## Question

I'm modelling a collision cascade in nickel with a power-law cross-section of exponent $m=1/3$. For a primary energy $E$ far above the recoil energy $E_0$, the recoil density is supposed to approach

$$F(E,E_0)\simeq G_m\frac{E}{E_0^2},\qquad G_m=\frac{m}{\psi(1)-\psi(1-m)} .$$

Where does this prefactor come from, how large must $E/E_0$ be, and what happens as $m$ or $E/E_0$ reaches its limits?

## Answer

**Energy conservation fixes the linear growth with $E/E_0$. The prefactor is the residue, dependent on $m$, at the corresponding pole when $F$ is written as a superposition of powers of $E/E_0$. The first correction is a smaller power of $E/E_0$.** For $m=1/3$ the prefactor is $G_m=$ 0.4498.

### Conventions and dimensional analysis

$F(E,E_0)\,dE_0$ is the mean number of atoms set in motion with initial energy in $dE_0$ by a primary of energy $E$. The primary itself is not counted. The model has equal masses, independent binary collisions with atoms at rest, no binding loss and no electronic loss. Its cross-section is

$$d\sigma=C\,E^{-m}T^{-1-m}\,dT,\qquad 0<T<E,\quad 0<m<1,$$

with $T$ the transferred energy. After a collision, two atoms carry $E-T$ and $T$. Balancing $F$ before and after gives

$$\int_0^E d\sigma\,[F(E)-F(E-T)-F(T)]=\frac{d\sigma}{dT}\bigg|_{T=E_0},\qquad E>E_0,$$

and $F=0$ for $E<E_0$. The constant $C$ cancels. Since $F$ has dimension 1/energy,

$$F(E,E_0)=\frac{f(x)}{E_0},\qquad x=\frac{E}{E_0},$$

$$\int_0^x t^{-1-m}[f(x)-f(x-t)-f(t)]\,dt=1\qquad(x>1).$$

Within these premises, nickel enters through the equal masses and the chosen $m$.

### Large $E/E_0$: the prefactor

Apply the left side to $x^s$ with $\mathrm{Re}\,s>m$. Integration by parts and a beta integral give $A(s)\,x^{s-m}$, where

$$A(s)=\frac{s}{m(s-m)}[R(s)-1],\qquad R(s)=\frac{\Gamma(1-m)\Gamma(s)}{\Gamma(s-m)} .$$

Now write $f$ as a superposition of powers:

$$f(x)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}M(s)x^s\,ds,\qquad c>1.$$

The unit step on the right has the weight $1/(s-m)$ for $x^{s-m}$, so

$$M(s)=\frac{1}{(s-m)A(s)}=\frac{m}{s\,[R(s)-1]} .$$

The poles of $M$ are the zeros of $R-1$; at $s=0$, $M$ is finite. All these zeros are real. For $s=a+iy$ with $y>0$, integrating $\mathrm{Im}\,\psi$ from $s-m$ to $s$ gives

$$\arg R=\sum_{n\ge0}\left[\arctan\frac{n+a}{y}-\arctan\frac{n+a-m}{y}\right].$$

Because $m<1$, the increments are disjoint, and their sum lies strictly between 0 and $\pi$. Thus $R$ cannot equal 1 there, and conjugation covers $y<0$.

On the real axis, $R$ rises from 0 to infinity for $s>m$, and $R(1)=1$. The rightmost pole is therefore $s=1$, which expresses energy conservation: $x-(x-t)-t=0$. Since $R'(1)=\psi(1)-\psi(1-m)$, its residue gives

$$f(x)\simeq G_m x,\qquad G_m=\frac{m}{\psi(1)-\psi(1-m)} .$$

For $m=1/3$ this reduces to $G_{1/3}=2/(9\ln3-\sqrt3\,\pi)$.

**Leading correction.** $R$ is negative for $0<s<m$. On $m-1<s<0$ it rises from 0 to infinity, so there is one further zero $s_1$ in that interval. The remaining zeros lie below $-1$. Moving the contour to $\mathrm{Re}\,s=-1$, where $M$ falls as $|s|^{-1-m}$, yields

$$f(x)=G_mx+c_1x^{s_1}+O(x^{-1}),\qquad c_1=\frac{m}{s_1[\psi(s_1)-\psi(s_1-m)]} .$$

The digamma difference is positive, because both arguments lie between the poles at $-1$ and 0. Hence $c_1<0$, and the linear law approaches $f$ from above. For $m=1/3$, $s_1=$ −0.4240 and $c_1=$ −0.2088.

### $E_0$ just below $E$

Put $\varepsilon=x-1\ll1$. Now $f(x-t)$ vanishes for $t>\varepsilon$. A trial term $\varepsilon^q$ turns the left side into

$$\frac{\Gamma(1-m)\Gamma(1+q)}{m\,\Gamma(1+q-m)}\,\varepsilon^{q-m}-\frac{\varepsilon^q}{m}+O(\varepsilon^{q+1}).$$

Matching the constant 1 requires $q=m$. Cancelling the remaining $\varepsilon^m$ requires a second term with $q=2m$. Therefore

$$f=\frac{\sin\pi m}{\pi}\,\varepsilon^m\left[1+b\,\varepsilon^m+\dots\right],\qquad b=\frac{\Gamma(1+m)}{\Gamma(1-m)\Gamma(1+2m)} .$$

So $f$ vanishes at $E_0=E$, whereas the linear law would give $G_m$.

### The two ends of $m$

For small $m$, $\psi(1)-\psi(1-m)=\zeta(2)m+\zeta(3)m^2+\dots$, so

$$G_m=\frac6{\pi^2}-\frac{36\,\zeta(3)}{\pi^4}\,m+O(m^2).$$

For $\delta=1-m\to0$, $\psi(\delta)=-1/\delta+\psi(1)+O(\delta)$, so

$$G_m=\delta-\delta^2+O(\delta^3).$$

The leading forms $6/\pi^2$ and $1-m$ meet at $m=1-6/\pi^2=$ 0.392. The value $m=1/3$ lies on the small-$m$ side. There the two-term small-$m$ form gives 0.460, and the two-term form about $m=1$ gives 0.222; the first is closer to $G_{1/3}$.

The full prefactor $G_m$ is compared with its two-term forms about $m=0$ and $m=1$, as functions of the exponent $m$. The full curve runs between the two forms, leaving the small-$m$ line as $m$ grows and joining the other form towards $m=1$. At the marked $m=1/3$ it is still close to the small-$m$ line.

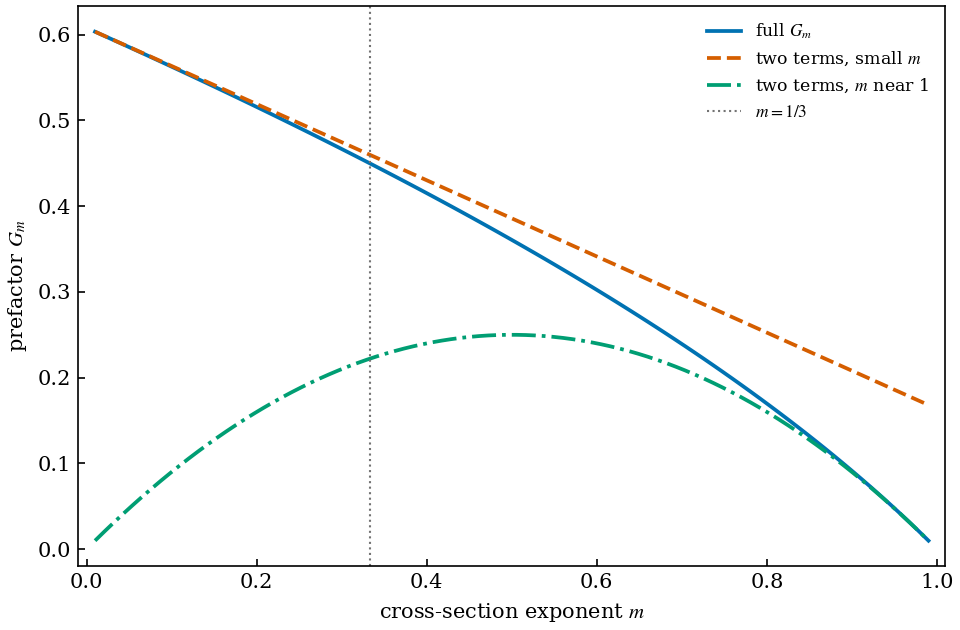

### Where the crossovers lie

Let $\eta$ be the tolerated fractional excess of the linear law. Keeping the first correction,

$$x_\eta=\left(\frac{|c_1|}{\eta\,G_m}\right)^{1/(1-s_1)} .$$

For $\eta=$ 1% and $m=1/3$, this is $E/E_0=$ 14.8.

At the other end, the first two terms are equal at $\varepsilon=b^{-1/m}=$ 2.57. The leading threshold law requires $\varepsilon$ to be far below this value.

### Numbers for the nickel cascade

Take a primary of 1000 eV and $m=1/3$. The last column evaluates the integral for $f$ numerically.

| $E_0$ (eV) | $E/E_0$ | $G_mE/E_0^2$ (1/eV) | with $c_1$ term (1/eV) | full $F$ (1/eV) |
|---|---|---|---|---|
| 10 | 100 | 4.498 | 4.495 | 4.495 |
| 100 | 10 | 0.04498 | 0.04420 | 0.04418 |
| 500 | 2 | 0.001799 | 0.001488 | 0.001440 |

The 1% crossover falls at $E_0=$ 67.5 eV. Below that recoil energy, the correction estimate puts the linear law within the chosen tolerance.

Close to the primary energy, at $E_0=$ 990 eV, the threshold expansion gives $f=$ 0.0596 from its first term and 0.0690 from two terms. The linear law would give 0.454.

**Scaling rule:** at fixed $m$, multiplying $E$ and $E_0$ by the same factor leaves $E_0F$ unchanged. In the linear regime, doubling $E$ doubles $F$, while halving $E_0$ quadruples it.